# Transport and quantum lifetimes for a remote impurity sheet

**Beside the statement.** Let $k_F$ be the Fermi wavenumber of a two-dimensional gas and $d$ its distance from a sheet of random charged impurities. With $a=2k_Fd$, the claim is

$$\frac{\tau_t}{\tau_q}\to a^2=(2k_Fd)^2$$

to leading order when $a\gg1$ and screening is strong. Here $1/\tau_q$ is the total rate at which a carrier leaves a plane-wave state. The transport time $\tau_t$ fixes the mobility through $\mu=e\tau_t/m$.

The premises are these:

- The carriers have charge $e$ and lie in the plane $z=0$. They fill one isotropic parabolic band of mass $m$ with spin degeneracy 2, at zero temperature. Scattering conserves spin and has no band-overlap factor.
- The impurities have charge $Ze$ with $Z=\pm1$ and areal density $N_i$. They lie at $z=d$, with independent and uniformly distributed positions.
- One permittivity $\epsilon=\epsilon_r\epsilon_0$ fills all space.
- Screening is linear and self-consistent in the Hartree sense. Scattering rates follow from Fermi's golden rule.

In-plane transforms are $f_q=\int d^2r\,e^{-i\mathbf q\cdot\mathbf r}f(\mathbf r)$.

**Beside the factor $e^{-qd}$.** For one impurity above the origin, Poisson's equation becomes $(\partial_z^2-q^2)\phi_q=-(Ze/\epsilon)\,\delta(z-d)$. The decaying solution is proportional to $e^{-q|z-d|}$. Its slope jumps by $-2q\phi_q(d)$, which must equal $-Ze/\epsilon$. In the plane of the gas the potential energy of a carrier is therefore

$$V^{\rm ext}_q=\frac{Ze^2}{2\epsilon q}\,e^{-qd}.$$

The inverse transform confirms the prefactor. Since $\int_0^\infty e^{-qd}J_0(qr)\,dq=1/\sqrt{r^2+d^2}$, with $J_0$ the Bessel function, it returns Coulomb's law $Ze^2/(4\pi\epsilon\sqrt{r^2+d^2})$.

**Beside "the screening wavenumber is constant".** A static potential energy $V_q$ changes the carrier density by $-\Pi(q)V_q$. First-order perturbation theory gives

$$\Pi(q)=\frac2A\sum_{\mathbf k}\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{E_{\mathbf k+\mathbf q}-E_{\mathbf k}},$$

where $A$ is the area. Substituting $\mathbf k\to-\mathbf k-\mathbf q$ in the second term makes it equal to the first, with both read as principal values. Using $E_{\mathbf k+\mathbf q}-E_{\mathbf k}=\hbar^2q(q+2k\cos\varphi)/2m$,

$$\Pi(q)=\frac{2m}{\pi^2\hbar^2q}\int_0^{k_F}k\,dk\;{\rm P}\!\!\int_0^{2\pi}\frac{d\varphi}{q+2k\cos\varphi}.$$

For $2k<q$ the angular integral is $2\pi/\sqrt{q^2-4k^2}$. For $2k>q$ put $t=\tan(\varphi/2)$, which turns it into

$${\rm P}\!\!\int_{-\infty}^{\infty}\frac{2\,dt}{(2k+q)-(2k-q)t^2}.$$

The antiderivative is proportional to $\ln|(t_0+t)/(t_0-t)|$, with poles at $\pm t_0$. It vanishes at both ends, and its symmetric limits cancel across each pole, so the integral is zero. When $q\le2k_F$, the radial integral thus stops at $k=q/2$ and equals

$$\int_0^{q/2}\frac{k\,dk}{\sqrt{q^2-4k^2}}=\frac q4,\qquad\text{so}\qquad \Pi=\frac{m}{\pi\hbar^2}.$$

Elastic scattering on the Fermi circle has $q\le2k_F$, so this constant applies to every transition needed below.

**Beside "strongly screened".** The induced charge adds the energy $-(e^2\Pi/2\epsilon q)V_q$. Define $q_s=e^2\Pi/2\epsilon=me^2/(2\pi\epsilon\hbar^2)$. Self-consistency then reads $V_q=V_q^{\rm ext}-(q_s/q)V_q$, whose solution is

$$V_q=\frac{Ze^2e^{-qd}}{2\epsilon(q+q_s)}=ZV_0\,\frac{e^{-qd}}{1+q/q_s},\qquad V_0=\frac1\Pi=\frac{\pi\hbar^2}{m}.$$

The factor $e^{-qd}$ restricts the important wavenumbers to order $1/d$. Strong screening therefore means $q_sd\gg1$. It does not require $q_s\gg k_F$, as the limit taken below will show. Define $b=2q_sd$ for later use.

**Beside "random sheet".** With impurities at $\mathbf R_j$, the matrix element between plane waves is $A^{-1}V_q\sum_je^{-i\mathbf q\cdot\mathbf R_j}$. Its squared modulus contains $N_iA$ diagonal terms, each equal to $|V_q|^2/A^2$. A cross term contains $e^{-i\mathbf q\cdot(\mathbf R_j-\mathbf R_l)}$. For independent uniform positions in a periodic area, this averages to zero at every allowed $\mathbf q\ne0$. The mean squared matrix element is $N_i|V_q|^2/A$.

**Beside the quantum rate.** Fermi's golden rule, summed over final states of the same spin, gives

$$\frac1{\tau_q}=\frac{2\pi}{\hbar}N_i\int\frac{k'\,dk'\,d\theta}{(2\pi)^2}|V_q|^2\delta(E_{k'}-E_F).$$

Since $k'dk'=m\,dE_{k'}/\hbar^2$ and $|V_q|^2$ is even in the scattering angle $\theta$,

$$\frac1{\tau_q}=\frac{mN_i}{\pi\hbar^3}\int_0^\pi|V_q|^2d\theta,\qquad q=2k_F\sin\frac\theta2.$$

**Beside the factor $1-\cos\theta$.** Write the distribution as $f_0+g$, with $g$ linear in the electric field. For elastic scattering with symmetric rates $W$, the Pauli factors cancel between outgoing and incoming terms:

$$f_{\mathbf k}(1-f_{\mathbf k'})-f_{\mathbf k'}(1-f_{\mathbf k})=f_{\mathbf k}-f_{\mathbf k'}.$$

The isotropic part $f_0$ drops out because $|\mathbf k'|=|\mathbf k|$. The field drives a distribution $g\propto\cos\varphi$, with $\varphi$ measured from the force. The net outgoing rate then contains

$$\cos\varphi-\cos(\varphi+\theta)=(1-\cos\theta)\cos\varphi+\sin\theta\sin\varphi.$$

The last term integrates to zero because $W(\theta)$ is even. What remains is $g/\tau_t$, with

$$\frac1{\tau_t}=\frac{mN_i}{\pi\hbar^3}\int_0^\pi(1-\cos\theta)|V_q|^2d\theta.$$

The steady-state equation gives $g=-\tau_t\,\mathbf F\cdot\mathbf v\,\partial f_0/\partial E$ for a force $\mathbf F$. Summing the current over the filled parabolic band yields the stated $\mu=e\tau_t/m$.

**Beside "replace the sine by its argument".** The replacement can be postponed. Put $s=q/k_F=2\sin(\theta/2)$. Then

$$1-\cos\theta=\frac{s^2}{2},\qquad d\theta=\frac{ds}{\sqrt{1-s^2/4}},\qquad |V_q|^2=V_0^2\frac{e^{-as}}{(1+as/b)^2}.$$

The two rates become

$$\frac1{\tau_q}=\frac{\pi\hbar N_i}{m}\,\mathcal A,\qquad \frac1{\tau_t}=\frac{\pi\hbar N_i}{m}\,\mathcal B,$$

$$\mathcal A=\int_0^2\frac{e^{-as}\,ds}{(1+as/b)^2\sqrt{1-s^2/4}},\qquad
\mathcal B=\int_0^2\frac{s^2}{2}\,\frac{e^{-as}\,ds}{(1+as/b)^2\sqrt{1-s^2/4}}.$$

The prefactors cancel, leaving $\tau_t/\tau_q=\mathcal A/\mathcal B$.

The square-root singularity at $s=2$ is backscattering. To bound its effect, split the integrals at $s=1$, which is $\theta=\pi/3$. The upper part of $\mathcal A$ is at most $(2\pi/3)e^{-a}$. That of $\mathcal B$ is at most twice as large, because $s^2/2\le2$. Both vanish exponentially, even after multiplication by $a$ or $a^3$.

In the lower part set $u=as$. The square-root factor lies between 1 and $2/\sqrt3$, and the screening factor is at most 1. Dominated convergence therefore permits the limits $a\to\infty$ and $b\to\infty$ inside the integrals, whatever the ratio $a/b=k_F/q_s$:

$$a\mathcal A\to\int_0^\infty e^{-u}du=1,\qquad a^3\mathcal B\to\frac12\int_0^\infty u^2e^{-u}du=1.$$

Consequently

$$\boxed{\frac{\tau_t}{\tau_q}=\frac{\mathcal A}{\mathcal B}\sim a^2=(2k_Fd)^2.}$$

**Beside "a typical angle is $1/(2k_Fd)$".** In the limit, the normalised distribution of scattering angles is $a\,e^{-a\theta}$. Its mean is $1/a$, but its mean square is $2/a^2$. The average of $1-\cos\theta\simeq\theta^2/2$ is thus $1/a^2$, which is $\tau_q/\tau_t$. Inserting the mean angle into $\theta^2/2$ would give $1/(2a^2)$ and a lifetime ratio twice too large.

**Beside "to leading order".** Two corrections can be separated. First let $b\to\infty$ and keep $a$ finite. The expansion $(1-s^2/4)^{-1/2}=1+s^2/8+O(s^4)$ gives

$$\mathcal A=\frac1a+\frac1{4a^3}+O(a^{-5}),\qquad \mathcal B=\frac1{a^3}+\frac3{2a^5}+O(a^{-7}),$$

$$\frac{\tau_t}{\tau_q}=a^2-\frac54+O(a^{-2}).$$

Next let $a\to\infty$ and keep $b$ finite. For $x\ge0$, $(1+x)^{-2}$ lies between $1-2x$ and $1-2x+3x^2$. With $x=u/b$, the limits of $a\mathcal A$ and $a^3\mathcal B$ are $1-2/b+O(b^{-2})$ and $1-6/b+O(b^{-2})$. Hence

$$\frac{\tau_t}{\tau_q}=a^2\left[1+\frac4b+O(b^{-2})\right]=a^2\left[1+\frac{2}{q_sd}+O\!\left((q_sd)^{-2}\right)\right].$$

Finite screening raises the ratio at this order. It weakens the larger-angle events, which carry more weight in $1/\tau_t$ than in $1/\tau_q$.

**Beside the numbers: a Ge/SiGe hole gas.** Take a hole density $p=$ 3 × 10¹¹ cm$^{-2}$ and a setback $d=$ 50 nm, measured from the charge sheet to the plane of the gas. The model assumes a hole mass of 0.08 free-electron masses and an impurity density $N_i=$ 3 × 10¹¹ cm$^{-2}$ with $|Z|=1$. Its uniform relative permittivity is set to the compiled 300 K value for Ge, 16.2 (Ioffe Institute).

Counting two spins in the Fermi circle gives $p=k_F^2/2\pi$, so

$$k_F=\sqrt{2\pi p},\qquad a^2=8\pi pd^2.$$

The results are $k_F=$ 0.137 nm$^{-1}$, $a=$ 13.7 and $a^2=$ 188.5. The mean small angle $1/a$ is 4.17 degrees. The screening wavenumber is $q_s=$ 0.187 nm$^{-1}$, so $q_sd=$ 9.33.

The lifetimes are $\tau_q=m/(\pi\hbar N_i\mathcal A)$ and $\tau_t=m/(\pi\hbar N_i\mathcal B)$. Three evaluations of the integrals give:

| Evaluation | $\tau_q$ (ps) | $\tau_t$ (ps) | $\tau_t/\tau_q$ |
|---|---:|---:|---:|
| Leading order | 1.01 | 190 | 188.5 |
| All angles, $b\to\infty$ | 1.01 | 188 | 187.2 |
| All angles, finite $b$ | 1.11 | 250 | 225.1 |

The last ratio exceeds the leading result by 19.4 %. The second row differs from the first through the angular geometry, and the third from the second through finite screening. The impurity density cancels from all three ratios. The mass and permittivity cancel from the first two and enter the third through $q_s$.

How far must the impurity sheet be set back before $a^2$ alone gives the lifetime ratio? The plot shows $\tau_t/\tau_q$ divided by $a^2$ against $d$, with the hole density held at 3 × 10¹¹ cm$^{-2}$, the mass at 0.08 free-electron masses and the relative permittivity at 16.2. The angular correction soon becomes negligible, whereas the excess due to finite screening fades slowly and approaches its first-order form $4/b$ from below.

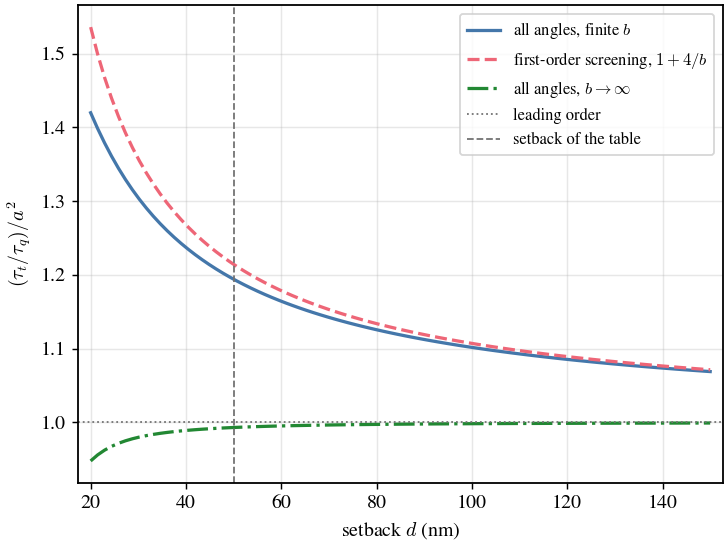

